# Work-conjugate stress and strain, applied to an aluminium pad strained along [111]

A stress measure and a strain measure are work-conjugate when the scalar product of the stress and the rate of the strain gives the stress power per reference volume. The eight problems below derive the common pairs, then use them for a laterally clamped aluminium pad.

**Conventions.** The deformation gradient is $F_{iJ}=\partial x_i/\partial X_J$, with $J=\det F>0$. Its polar decomposition is $F=RU$, with $R$ a rotation and $U$ symmetric and positive definite. The eigenvalues $\lambda_i$ of $U$ are the principal stretches. A dot denotes the time derivative at a fixed material point, and $A:B=\mathrm{tr}(A^TB)$. The velocity gradient is $L=\dot F F^{-1}$, and $D=\tfrac12(L+L^T)$. Tension is positive. The Cauchy stress $\sigma$ is symmetric, and all fields are smooth.

| Symbol | Stress | Definition |
|---|---|---|
| $\tau$ | Kirchhoff | $J\sigma$ |
| $P$ | first Piola–Kirchhoff | force per reference area is $PN$ |
| $S$ | second Piola–Kirchhoff | $F^{-1}P$ |
| $T$ | Biot | $\tfrac12(R^TP+P^TR)$ |

## Problem 1: From surface forces to stress power

A body has reference volume $V_0$ and reference surface $A_0$ with outward unit normal $N$. It is in equilibrium at every instant, without body forces, so $\partial P_{iJ}/\partial X_J=0$. Express the power of the surface forces as a volume integral.

**Solution.** The force per reference area is $P_{iJ}N_J$, and the material velocity is $v_i$. The divergence theorem gives

$$\int_{A_0} v_iP_{iJ}N_J\,dA=\int_{V_0}\left(v_i\frac{\partial P_{iJ}}{\partial X_J}+P_{iJ}\frac{\partial v_i}{\partial X_J}\right)dV .$$

The first term vanishes by equilibrium. In the second, $\partial v_i/\partial X_J=\dot F_{iJ}$. Therefore

$$\int_{A_0} v\cdot PN\,dA=\int_{V_0}P:\dot F\,dV .$$

The stress power per reference volume is $P:\dot F$. Replacing $v$ by a virtual displacement $\delta u$ in the same steps gives the principle of virtual work, with $P:\delta F$ as the internal term.

## Problem 2: The same power in current quantities

Show that $P:\dot F=\tau:D=J\sigma:D$.

**Solution.** First relate $P$ to $\sigma$. A surface element with reference area $dA$ and normal $N$ becomes one with area $da$ and normal $n$. Nanson's formula states $n\,da=JF^{-T}N\,dA$. Both descriptions give the same force, $\sigma n\,da=PN\,dA$, so

$$P=J\sigma F^{-T}=\tau F^{-T}.$$

Since $\tau$ is symmetric, $P^T=F^{-1}\tau$. With $\dot F=LF$ and the cyclic property of the trace,

$$P:\dot F=\mathrm{tr}(F^{-1}\tau LF)=\mathrm{tr}(\tau L)=\tau:D .$$

The last step holds because a symmetric tensor has zero product with the skew part of $L$.

The factor $J$ converts the reference volume: $\sigma:D$ is the power per current volume, and $J\sigma:D$ is the power per reference volume.

## Problem 3: The partner of the Green strain

The Green strain is $E=\tfrac12(F^TF-I)$. Show that its partner is $S$.

**Solution.** Differentiate and insert $\dot F=LF$:

$$\dot E=\tfrac12(\dot F^TF+F^T\dot F)=\tfrac12F^T(L^T+L)F=F^TDF .$$

From Problem 2, $S=F^{-1}P=F^{-1}\tau F^{-T}$, which is symmetric. Then

$$S:\dot E=\mathrm{tr}(F^{-1}\tau F^{-T}F^TDF)=\mathrm{tr}(\tau D)=\tau:D .$$

The factors of $F$ in the strain rate cancel those in the stress. This cancellation is lost if $\dot E$ is multiplied by $\sigma$ or $P$ instead.

## Problem 4: The partner of the stretch

Show that $P:\dot F=T:\dot U$, even when the material rotates.

**Solution.** The product rule gives $\dot F=\dot RU+R\dot U$. Treat the two parts separately.

*Rotation part.* From $P^T=F^{-1}\tau=U^{-1}R^T\tau$ follows $UP^T=R^T\tau$. Hence

$$P:(\dot RU)=\mathrm{tr}(UP^T\dot R)=\mathrm{tr}(R^T\tau\dot R)=\mathrm{tr}(\tau\dot RR^T)=0 .$$

The trace vanishes because differentiating $RR^T=I$ shows that $\dot RR^T$ is skew, while $\tau$ is symmetric.

*Stretch part.* Here $P:(R\dot U)=(R^TP):\dot U$. Since $\dot U$ is symmetric, the symmetric part of $R^TP$ contributes and the skew part drops out:

$$P:\dot F=T:\dot U,\qquad T=\tfrac12(R^TP+P^TR).$$

Because $P=FS=RUS$, the Biot stress can also be written $T=\tfrac12(US+SU)$. If $U$ and $S$ commute, this reduces to $T=US$.

Problems 2 to 4 combine to

$$J\sigma:D=\tau:D=P:\dot F=S:\dot E=T:\dot U .$$

## Problem 5: One formula for a family of strains

The Seth–Hill strains are

$$E_m=\frac{U^{2m}-I}{2m}\quad(m\neq0),\qquad E_0=\ln U .$$

The loading is coaxial: $R^T\tau R$ and $U$ share an orthonormal eigenframe, with principal values $\tau_i$ and $\lambda_i$. Find the stress $T^{(m)}$ conjugate to $E_m$.

**Solution.** Take components in the shared eigenframe at the instant considered, and keep that frame fixed while differentiating.

*Strain rate.* Write $E_m=f(U)$, with $f(\lambda)=(\lambda^{2m}-1)/(2m)$, or $f=\ln\lambda$ for $m=0$. Expand $f$ in powers of $U-cI$, where $c$ is the largest principal stretch. The series has convergence radius at least $c$, and each $|\lambda_i-c|$ is smaller than $c$, so it may be differentiated term by term. A power contributes

$$\frac{d}{dt}(U-cI)^k=\sum_{a=0}^{k-1}(U-cI)^a\,\dot U\,(U-cI)^{k-1-a}.$$

Its diagonal entry is $k(\lambda_i-c)^{k-1}\dot U_{ii}$. Summing the series gives

$$(\dot E_m)_{ii}=f'(\lambda_i)\dot U_{ii}=\lambda_i^{2m-1}\dot U_{ii}.$$

*Power.* From $F=RU$ one finds $L=\dot RR^T+R\dot UU^{-1}R^T$. The diagonal entries of $R^TDR$ are therefore $\dot U_{ii}/\lambda_i$, and

$$\tau:D=\sum_i\tau_i\frac{\dot U_{ii}}{\lambda_i}.$$

A stress $T^{(m)}$ that is diagonal in the same frame has the power $\sum_iT^{(m)}_i\lambda_i^{2m-1}\dot U_{ii}$. The two expressions agree for every $\dot U$ when

$$\boxed{T^{(m)}_i=\frac{\tau_i}{\lambda_i^{2m}}}$$

This symmetric stress is unique: $U$ is a smooth function of $E_m$ and conversely, so $\dot E_m$ can be any symmetric tensor. For the same reason the relation can be read in either direction.

| $m$ | Strain | Principal conjugate stress |
|---|---|---|
| 0 | $\ln U$ | $\tau_i$ |
| 1/2 | $U-I$ | $\tau_i/\lambda_i$, Biot |
| 1 | $\tfrac12(U^2-I)$, Green | $\tau_i/\lambda_i^2$, second Piola–Kirchhoff |

## Problem 6: Cubic stiffness along [111]

Let $n$ be the unit vector along $[111]$, and let $M=n\otimes n$. A cubic crystal has a linear law $A=C:H$ between a symmetric strain $H$ and a symmetric stress $A$. In the cube axes,

$$A_{11}=C_{11}H_{11}+C_{12}(H_{22}+H_{33}),\qquad A_{12}=2C_{44}H_{12},$$

and the other components follow by cyclic permutation. Find $A$ for $H=\eta M$.

**Solution.** Every component of $M$ in the cube axes is $1/3$. Each diagonal stress is therefore $(C_{11}+2C_{12})\eta/3$, and each off-diagonal stress is $2C_{44}\eta/3$.

Such a matrix has $n$ as an eigenvector. Its eigenvalue is the diagonal entry plus twice the off-diagonal entry. For any vector normal to $n$, the eigenvalue is the diagonal entry minus the off-diagonal entry. Thus

$$A=\eta\left[C_LM+C_T(I-M)\right],$$

$$C_L=\frac{C_{11}+2C_{12}+4C_{44}}{3},\qquad C_T=\frac{C_{11}+2C_{12}-2C_{44}}{3}.$$

The stress is coaxial with the strain, so the boxed formula of Problem 5 applies.

For aluminium, the room-temperature values listed by D. N. Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. They give $C_L=$ 113.6 GPa and $C_T=$ 56.96 GPa.

## Problem 7: Stresses in the clamped aluminium pad

A single-crystal aluminium pad has its $[111]$ axis along the surface normal. It is initially stress-free and 800 nm thick. A plate compresses it slowly and uniformly to the axial stretch $\lambda=$ 0.98, while rigid side walls hold its lateral dimensions fixed. The pad is assumed to remain elastic, with the energy per reference volume

$$W=\tfrac12H:C:H,\qquad H=\ln U .$$

Find the axial and lateral stresses in each measure.

**Solution.** The deformation is

$$F=U=I+(\lambda-1)M,\qquad R=I,\qquad J=\lambda .$$

Thus $H=\ln\lambda\,M$. The stress conjugate to $H$ is $\partial W/\partial H=C:H$. By Problem 5 with $m=0$, its principal values are those of $\tau$. Problem 6 then gives

$$\tau_L=C_L\ln\lambda,\qquad \tau_T=C_T\ln\lambda .$$

The axial stretch is $\lambda$ and both lateral stretches are 1. Dividing by $J$ gives $\sigma$, and dividing by the appropriate powers of the stretches gives the other measures:

| Measure | Axial formula | Axial value (GPa) | Lateral formula | Lateral value (GPa) |
|---|---|---|---|---|
| Kirchhoff $\tau$ | $\tau_L$ | −2.30 | $\tau_T$ | −1.15 |
| Cauchy $\sigma$ | $\tau_L/\lambda$ | −2.34 | $\tau_T/\lambda$ | −1.17 |
| $P$ and Biot $T$ | $\tau_L/\lambda$ | −2.34 | $\tau_T$ | −1.15 |
| $S$ | $\tau_L/\lambda^2$ | −2.39 | $\tau_T$ | −1.15 |

The axial entries of $\sigma$ and $P$ agree because the area under the plate does not change. Their lateral entries differ because the side faces become shorter.

These stresses belong to the assumed logarithmic energy law with aluminium's measured stiffnesses as coefficients.

## Problem 8: Work done on the pad, and two traps

(a) Compute the stored work from three conjugate pairs. (b) Find the error made by pairing the Cauchy stress with the Green strain. (c) Find how the axial stress changes if the same stiffnesses are used in a law linear in the Green strain.

**Solution to (a).** The lateral stretches stay at 1, so the lateral stresses do no work. The axial strain increments are $d\lambda$ for the Biot pair, $dE=\lambda\,d\lambda$ for the Green pair and $d\lambda/\lambda$ for the logarithmic pair. Each integrand becomes the same function of $\lambda$:

$$\frac{\tau_L}{\lambda}\,d\lambda=\frac{\tau_L}{\lambda^2}\,\lambda\,d\lambda=\tau_L\frac{d\lambda}{\lambda}.$$

Integrating from 1 to the final stretch gives

$$W=\tfrac12C_L(\ln\lambda)^2 .$$

The value is 23.2 J/cm³ of reference volume. The plate moves by 16.0 nm and does work of 18.6 J per square metre of pad area.

**Solution to (b).** The mixed pair gives

$$W_{\rm mix}=\int_1^\lambda\sigma_L\,\lambda'\,d\lambda'=C_L\int_1^\lambda\ln\lambda'\,d\lambda'=C_L(\lambda\ln\lambda-\lambda+1),$$

where $\sigma_L=C_L\ln\lambda'/\lambda'$ was used. The value is 22.9 J/cm³, which is 1.34 % below the work in part (a). With $e=\lambda-1$, expansion gives

$$\frac{W_{\rm mix}}{W}=1+\frac{2e}{3}+O(e^2).$$

The relative error is therefore of first order in the strain. It lowers the result in small compression and raises it in small extension.

**Solution to (c).** Now assume the different energy $\tfrac12E:C:E$, so that $S=C:E$. Problem 6 with $\eta=(\lambda^2-1)/2$ gives $S_L=C_L(\lambda^2-1)/2$. Since $P_L=\lambda S_L$,

$$P_L=\tfrac12C_L\lambda(\lambda^2-1).$$

This is −2.21 GPa, compared with −2.34 GPa from the logarithmic law. The ratio of the two stresses is

$$\frac{\lambda^2(\lambda^2-1)}{2\ln\lambda}=1+3\ln\lambda+O\big((\ln\lambda)^2\big).$$

Both laws have the initial slope $C_L$, so the small-strain stiffnesses do not distinguish between them. Both also satisfy work conjugacy. Converting between conjugate pairs leaves the work unchanged, whereas moving the same constants to another strain measure changes the material model. A stress calculation at finite strain must therefore state both its stress measure and the strain in which its elastic law is written.

The axial stress $P_L$ is plotted against the axial stretch $\lambda$ for both laws, with the lateral stretches held at 1 and $C_L=$ 113.6 GPa, together with their common tangent $C_L(\lambda-1)$. Away from $\lambda=1$ the logarithmic law lies below the tangent and the Green-strain law above it, so the logarithmic law gives the larger stress magnitude in compression and the smaller one in extension.

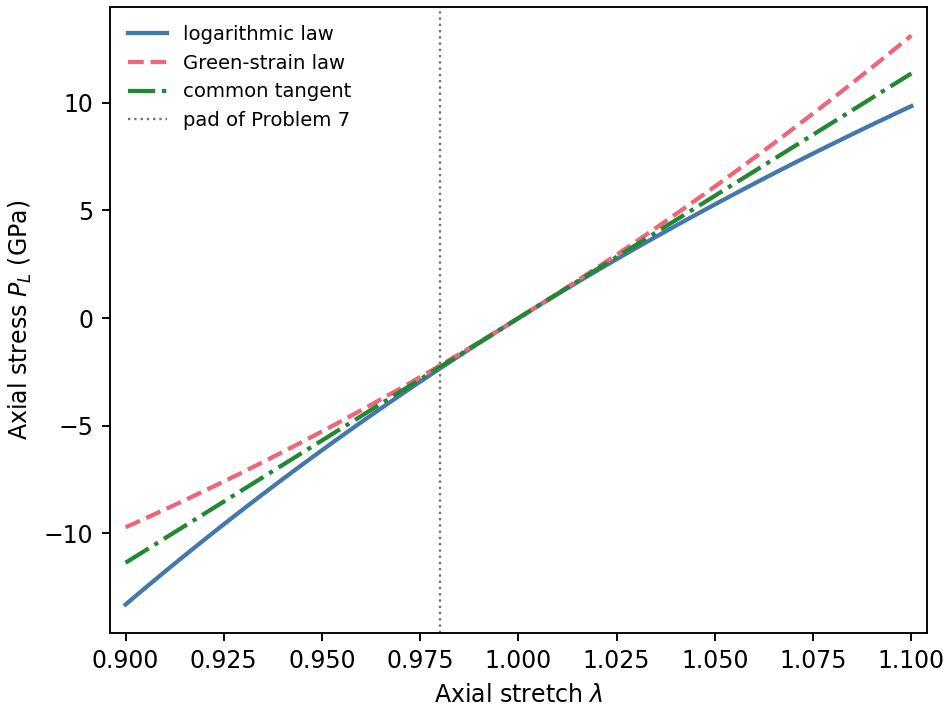

